**Dynamic localisation: how an oscillating field rescales hopping by a Bessel function**

An electron on a chain of coupled wells spreads by hopping. An oscillating field multiplies the width of its band by |J₀(K)|, where K measures the drive. At a zero of J₀ the band is flat, and the electron returns to its starting state after every drive period. This guide derives both statements for a semiconductor superlattice, modelled as a chain of quantum wells. At each "Predict" prompt, write down your answer before reading on.

**1. Premises and conventions**

- The wells are numbered by the integers n = …, −1, 0, 1, … and have spacing a. The chain is infinite.
- Each well carries one orthonormal state |n⟩. Other bands, scattering and interactions between electrons are left out of the model.
- Hopping connects nearest neighbours, with matrix element −J and J > 0.
- The electron has charge −e, with e > 0. The uniform field F cos(ωt) points along the chain, towards increasing n. The position operator is diagonal, with value na in well n.
- The drive period is T = 2π/ω. The plain letter J is the hopping energy, and J₀(·) is the Bessel function of order zero.

The force on the electron is −eF cos(ωt), so its potential energy in well n is +eFa n cos(ωt). With the state written as Σₙ cₙ(t)|n⟩, the Schrödinger equation reads

iħ dcₙ/dt = −J(cₙ₊₁ + cₙ₋₁) + eFa n cos(ωt) cₙ.  (1)

The drive parameter is

K = eFa/(ħω).

It compares the potential-energy amplitude between neighbouring wells with the energy ħω.

**2. Remove the growing potential**

The last term of (1) grows with n and hides the translation symmetry of the chain.

*Predict: which time-dependent phase, attached to cₙ, cancels this term?*

With hopping switched off, (1) gives cₙ(t) = cₙ(0) exp[−inθ(t)], where ħ dθ/dt = eFa cos(ωt) and θ(0) = 0. Integration gives

θ(t) = K sin(ωt).  (2)

Keep this phase when hopping is present, and define bₙ by

cₙ(t) = bₙ(t) exp[−inθ(t)].

The product rule gives

iħ dcₙ/dt = exp(−inθ) [iħ dbₙ/dt + nħ(dθ/dt) bₙ].

The second term equals eFa n cos(ωt) cₙ and cancels the potential in (1). In the hopping terms, cₙ₊₁ contributes exp[−i(n+1)θ] and cₙ₋₁ contributes exp[−i(n−1)θ]. Multiplying the equation by exp(inθ) leaves

iħ dbₙ/dt = −J[exp(−iθ) bₙ₊₁ + exp(iθ) bₙ₋₁].  (3)

The field now appears as a phase on the hopping, and the coefficients no longer depend on n. The probabilities are unchanged, because |bₙ|² = |cₙ|². At t = mT, with m an integer, θ = 0 and therefore bₙ = cₙ.

**3. Solve for one wavevector**

*Predict: what form of bₙ turns (3) into a single equation?*

Equation (3) is invariant under a shift of n, so try a plane wave, with q = ka:

bₙ(t) = exp(inq) g(q,t).

A step to n+1 gives a factor exp(iq), and a step to n−1 gives exp(−iq). The two hopping terms combine to

exp[i(q − θ)] + exp[−i(q − θ)] = 2 cos(q − θ).

Hence

iħ dg/dt = E(q,t) g, with E(q,t) = −2J cos[q − K sin(ωt)].  (4)

This is a first-order equation for one function. With g(q,0) = 1 its solution is

g(q,t) = exp[−(i/ħ) ∫₀ᵗ E(q,s) ds].  (5)

A sign check is available. In the original amplitudes the phase is n(q − θ), so the wavevector at time t is k − θ/a. Its rate of change times ħ is −(ħ/a) dθ/dt = −eF cos(ωt), which is the force on the electron.

**4. Read off the quasienergy**

A Floquet state of a Hamiltonian with period T satisfies

cₙ(t+T) = exp(−iεT/ħ) cₙ(t).

The number ε is the quasienergy. Adding a multiple of ħω to ε leaves the exponential unchanged, so ε is defined modulo ħω.

*Predict: how does ε follow from E(q,t)?*

Both θ and E have period T. The factor exp[in(q − θ)] therefore repeats after one period, while g acquires the phase factor exp[−(i/ħ)∫E dt], integrated over a period. Comparison with the Floquet condition gives, modulo ħω,

ε(k) = (1/T) ∫₀ᵀ E(q,t) dt.  (6)

The quasienergy is the time average of the instantaneous energy. Put u = ωt, and let an overbar denote the average over u from 0 to 2π. The addition formula gives

cos(q − K sin u) = cos q cos(K sin u) + sin q sin(K sin u).

The last factor is odd in u and has period 2π, so its average vanishes. What remains is the average of cos(K sin u).

**5. Where the Bessel function comes from**

*Predict: expand cos(K sin u) in powers of K. Which averages do you need?*

The cosine series contains even powers:

cos(K sin u) = Σᵣ (−1)ʳ K²ʳ (sin u)²ʳ/(2r)!, r = 0, 1, 2, …

Since |K sin u| ≤ |K|, the series converges uniformly in u and may be averaged term by term. To average (sin u)²ʳ, write sin u = [exp(iu) − exp(−iu)]/(2i) and expand the power. Each exponential that still depends on u averages to zero. The constant term takes r factors of each kind. Its coefficient is

(−1)ʳ (2r)!/(r!)² divided by (2i)²ʳ = (−1)ʳ 4ʳ.

The average is therefore (2r)!/[4ʳ (r!)²]. Insert this in the series, and the factor (2r)! cancels:

average of cos(K sin u) = Σᵣ (−1)ʳ (K/2)²ʳ/(r!)² = J₀(K).  (7)

This sum is the power series of J₀. Equation (6) becomes

**ε(k) = −2J J₀(K) cos(ka), modulo ħω.**  (8)

The drive replaces the hopping J by J J₀(K). On the continuous branch written in (8), the band has width 4J|J₀(K)|. For K = 0, J₀ = 1 and the undriven band −2J cos(ka) returns.

**6. Why no high-frequency condition was needed**

A high-frequency expansion begins with the time-averaged Hamiltonian. Here that average already gives (8).

*Predict: what must be true of the later terms?*

Let S be the shift operator, S|n⟩ = |n+1⟩. Equation (3) belongs to the Hamiltonian

H′(t) = −J[exp(iθ) S + exp(−iθ) S†].

On the infinite chain SS† = S†S = 1. Hence S and S† commute, and so do H′(t₁) and H′(t₂) at any two times. The later terms of the Magnus expansion are built from nested commutators of H′ at different times, so they all vanish. The evolution operator over one period is

U(T) = exp(−iH̄T/ħ), with H̄ = −J J₀(K)(S + S†).  (9)

Because θ(T) = θ(0) = 0, this is also the evolution operator for the original amplitudes. No step compared ħω with J. Result (8) therefore holds within the premises for every ω > 0.

**7. How far does the electron spread?**

Start the electron in well 0, so that cₙ(0) = 1 for n = 0 and 0 otherwise. Superposing the plane-wave solutions with equal weight gives

bₙ(t) = (1/2π) ∫ exp(inq) g(q,t) dq, with q from −π to π.

At t = 0, g = 1 and the integral gives the required initial state. Thus the bₙ are the Fourier coefficients in g = Σₙ bₙ exp(−inq).

*Predict: which operation on g brings down a factor n?*

Differentiation with respect to q multiplies each term by −in. Since g is smooth and periodic in q, Parseval's theorem applies to its derivative:

⟨n²⟩ = Σₙ n²|bₙ|² = (1/2π) ∫ |∂g/∂q|² dq.  (10)

Define two integrals over the drive:

C(t) = ∫₀ᵗ cos[θ(s)] ds, D(t) = ∫₀ᵗ sin[θ(s)] ds.

From (4), ∂E/∂q = 2J sin(q − θ). Its time integral is 2J(C sin q − D cos q). Since |g| = 1, equation (5) gives

|∂g/∂q|² = (4J²/ħ²)(C sin q − D cos q)².

Over a full range of q, sin² q and cos² q each average to 1/2, while sin q cos q averages to zero. Therefore

**⟨n²⟩ = (2J²/ħ²)[C(t)² + D(t)²].**  (11)

This holds at every time.

*Predict: what are C and D after m complete periods?*

By (7), C(mT) = mT J₀(K). By the oddness used in section 4, D(mT) = 0. Hence

**⟨n²⟩ = 2J² J₀(K)² t²/ħ² at t = mT.**  (12)

Between these times there are corrections. The function cos θ − J₀(K) has zero average over a period, so C(t) = J₀(K)t + p(t), where p has period T. For the same reason D has period T. Both p and D are continuous and hence bounded. Dividing (11) by t² and letting t → ∞ gives the growth coefficient 2J²J₀(K)²/ħ². Formula (12) is thus an equality at complete periods, and for J₀(K) ≠ 0 it is the leading growth at other times.

**8. The band collapse**

*Predict: what happens when J₀(K) = 0? Does the electron stand still?*

Two zeros of J₀ lie at K₁ = 2.405 and K₂ = 5.520. At any zero, (8) gives ε = 0 for all k, and (9) gives U(T) = 1. Every initial state returns after each period. This is dynamic localisation.

The electron does move within a period. Its excursion can be bounded. Combine the two integrals into Z(t) = C + iD = ∫₀ᵗ exp[iθ(s)] ds. The integrand has modulus 1, so |Z(t)| ≤ t. At a collapse Z(T) = 0, so Z(t) is also minus the integral from t to T, and |Z(t)| ≤ T − t. The smaller of t and T − t is at most T/2. With (11) this gives

√⟨n²⟩ ≤ πJ√2/(ħω) at a collapse.  (13)

Since Z then has period T, the bound holds at all times. The collapse condition fixes K for any ω, while the bound on the excursion scales as J/(ħω).

**9. Two checks of your understanding**

*Check A. The drive is F cos(ωt + φ). Does the collapse condition change?*

Now θ(t) = K[sin(ωt + φ) − sin φ]. The constant part combines with q, and the average over a period gives

ε(k) = −2J J₀(K) cos(ka + K sin φ).

The band is displaced along k. Its width and its collapse condition are unchanged.

*Check B. Add a hopping element −J₂ between second neighbours. Is the band still flat at K₁?*

A hop across two wells acquires the phase 2θ. Its contribution to E is −2J₂ cos(2q − 2θ), whose average is −2J₂ J₀(κ) cos(2ka), where κ is twice K. At K = K₁ the factor J₀(κ) is −0.238, so this part of the band survives. The complete collapse at K₁ therefore uses the nearest-neighbour premise.

**10. Numerical illustration: a driven semiconductor superlattice**

Take a model superlattice with period a = 10 nm and an assumed hopping energy J = 5 meV. The drive frequency is 1/T = 2 × 10¹² Hz. The results below belong to this model.

*Step 1: find the collapse field.* The energy ħω is 8.27 meV. Solving K = K₁ for the field amplitude gives

F₁ = K₁ħω/(ea) = 1.99 × 10⁶ V/m.

The undriven bandwidth 4J = 20 meV exceeds ħω, so this example lies outside the condition ħω > 4J. By section 6 the collapse still occurs.

*Step 2: choose a field away from collapse.* For F = 10⁶ V/m,

K = 1.21 and J₀(K) = 0.667.

The bandwidth on the continuous branch is 4J|J₀(K)| = 13.3 meV.

*Step 3: compare the spreading after five periods.* The elapsed time is t = 2.50 × 10⁻¹² s. An electron that started in one well has, by (12), the root-mean-square displacement

J|J₀(K)|t√2/ħ = 17.9 wells, or 179 nm.

At the collapse field F₁ the displacement after the same five periods is zero.

*Step 4: look inside one period at the collapse field.* At t = T/2 the integral C vanishes, because cos(K₁ sin u) has the same integral over each half-period and the two add to zero. The integral D, evaluated numerically, gives by (11) a root-mean-square displacement of 2.01 wells, or 20.1 nm. The bound (13) is 2.69 wells. In this model the electron leaves its well during each period and is back at the end of it.

How does the spreading away from collapse differ from the motion at collapse? The plot shows the root-mean-square displacement from (11) over three drive periods, for F = 10⁶ V/m and for the collapse field F₁, with J = 5 meV, a = 10 nm and 1/T = 2 × 10¹² Hz held fixed. Away from collapse the displacement grows and meets the straight line of (12) at every complete period, while at F₁ it rises and returns to zero in each period.

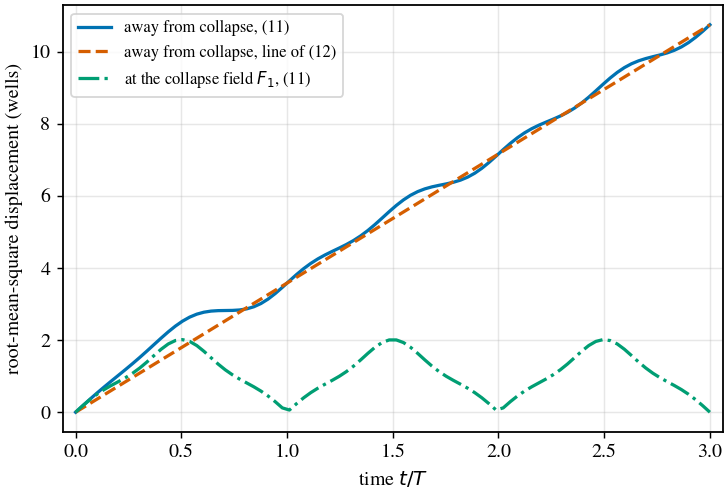

